\section*{Thermal rate constant from the reactive cross section}

\paragraph{Statement.}
Distinct species A and B, with number densities $n_A$, $n_B$, react at the rate $k\,n_A n_B$ per volume. Premises: partners are uncorrelated, translation is classical and Maxwellian at temperature $T$, and joint internal states $i$ of energy $\epsilon_i$ have Boltzmann populations $p_i$. The cross section $\sigma_i(E)$ depends on $i$ and on the relative kinetic energy $E$. With $\mu=m_Am_B/(m_A+m_B)$,
\begin{equation}
k_i(T)=\left(\frac{8}{\pi\mu}\right)^{1/2}\frac{1}{(k_{\mathrm B}T)^{3/2}}\int_0^\infty E\,\sigma_i(E)\,e^{-E/k_{\mathrm B}T}\,dE ,
\label{eq:k}
\end{equation}
\begin{equation}
k(T)=\sum_i p_i\,k_i(T),\qquad p_i=\frac{e^{-\epsilon_i/k_{\mathrm B}T}}{\sum_j e^{-\epsilon_j/k_{\mathrm B}T}} .
\label{eq:avg}
\end{equation}
If every $\sigma_i$ equals $\sigma_0(1-E_0/E)$ for $E>E_0$ and zero below, then
\begin{equation}
k=\sigma_0\left(\frac{8k_{\mathrm B}T}{\pi\mu}\right)^{1/2}e^{-E_0/k_{\mathrm B}T};
\label{eq:loc}
\end{equation}
$E_0=0$ is the case of constant cross section.

\paragraph{Model system.}
In a process gas for the wet oxidation of silicon, A = OH (17.007 amu) reacts with B = H$_2$ (2.016 amu) at 1500 K. The cross section has the form above, with assumed parameters $\sigma_0=$ 0.1 nm$^2$ and $E_0=$ 0.25 eV.

\paragraph{Wrong attempt.}
\textbf{This derivation is wrong.} Let A approach B with relative speed $v$, distributed as
\begin{equation}
f(v)=4\pi v^2\left(\frac{m_A}{2\pi k_{\mathrm B}T}\right)^{3/2}e^{-m_Av^2/2k_{\mathrm B}T}.
\label{eq:bad}
\end{equation}
Averaging $v\sigma$ with $E=\tfrac12 m_Av^2$ gives
\begin{equation}
k_{\mathrm{wrong}}=\sigma_0\left(\frac{8k_{\mathrm B}T}{\pi m_A}\right)^{1/2}e^{-E_0/k_{\mathrm B}T},
\end{equation}
which is 19.8 nm$^3$\,ns$^{-1}$ for the model.

\paragraph{Symptom.}
Exchanging the labels A and B turns this value into 57.4 nm$^3$\,ns$^{-1}$. The rate $k\,n_An_B$ cannot depend on which partner is called A.

\paragraph{Faulty line.}
Equation~(\ref{eq:bad}) is the distribution of A's own speed in the gas. The relative speed also contains the motion of B.

\paragraph{Mended derivation.}
Set $\mathbf v=\mathbf v_A-\mathbf v_B$ and $\mathbf V=(m_A\mathbf v_A+m_B\mathbf v_B)/(m_A+m_B)$. Then
\begin{equation}
\tfrac12m_Av_A^2+\tfrac12m_Bv_B^2=\tfrac12(m_A+m_B)V^2+\tfrac12\mu v^2 ,
\end{equation}
and $d^3v_A\,d^3v_B=d^3V\,d^3v$, because the Jacobian has modulus 1. The product of the two Maxwell distributions therefore factorises. Integrating over $\mathbf V$ leaves
\begin{equation}
f(v)=4\pi v^2\left(\frac{\mu}{2\pi k_{\mathrm B}T}\right)^{3/2}e^{-\mu v^2/2k_{\mathrm B}T}.
\end{equation}
A pair in state $i$ contributes $k_i=\int_0^\infty v\,\sigma_i f\,dv$. With $E=\tfrac12\mu v^2$, $v^3dv=2E\,dE/\mu^2$, so
\begin{equation}
k_i=4\pi\left(\frac{\mu}{2\pi k_{\mathrm B}T}\right)^{3/2}\frac{2}{\mu^2}\int_0^\infty E\,\sigma_i(E)\,e^{-E/k_{\mathrm B}T}\,dE ,
\end{equation}
which is (\ref{eq:k}). State $i$ holds the fraction $p_i$ of all pairs; adding the rates gives (\ref{eq:avg}). For the model cross section,
\begin{equation}
\int_{E_0}^\infty (E-E_0)\,e^{-E/k_{\mathrm B}T}\,dE=(k_{\mathrm B}T)^2e^{-E_0/k_{\mathrm B}T},
\end{equation}
and $\sum_ip_i=1$ yields (\ref{eq:loc}).

\paragraph{Size of the error.}
The reduced mass is 1.80 amu, and the model gives $k=$ 60.7 nm$^3$\,ns$^{-1}$. The ratio
\begin{equation}
\frac{k_{\mathrm{wrong}}}{k}=\left(\frac{\mu}{m_A}\right)^{1/2}=\left(\frac{m_B}{m_A+m_B}\right)^{1/2}
\end{equation}
equals 0.326: the wrong result is too small by a factor of 3.07. The same integral over $E$ stands in both expressions, so this factor does not depend on the assumed $\sigma_0$ and $E_0$.

How does the error depend on the masses of the two partners? The plot shows $k_{\mathrm{wrong}}/k$ against $m_B/m_A$ for the wrong derivation as written, with $m_A$ in place of $\mu$, and after the exchange of labels, with $m_B$ in its place. Both curves stay below 1 and cross at equal masses, at 0.707; each approaches 1 only where the partner whose mass is used is much the lighter one.

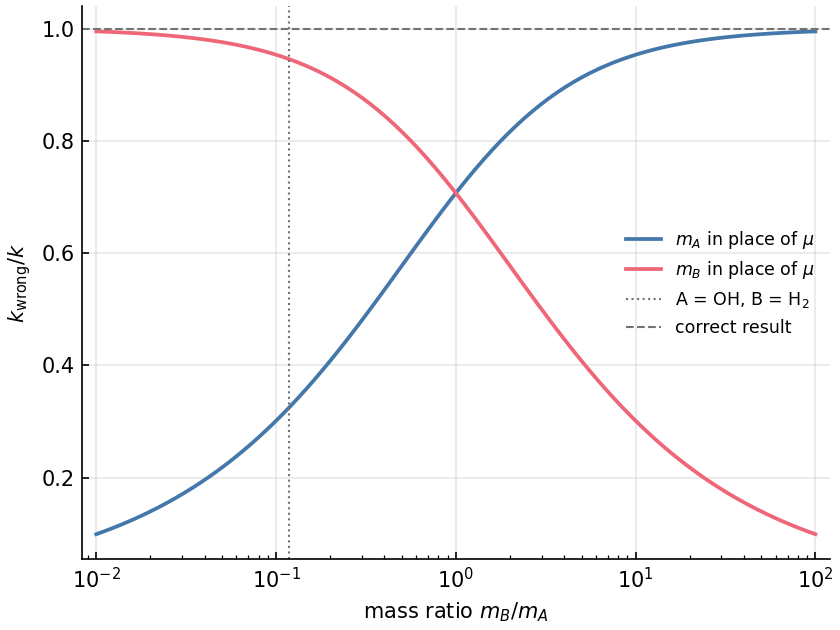

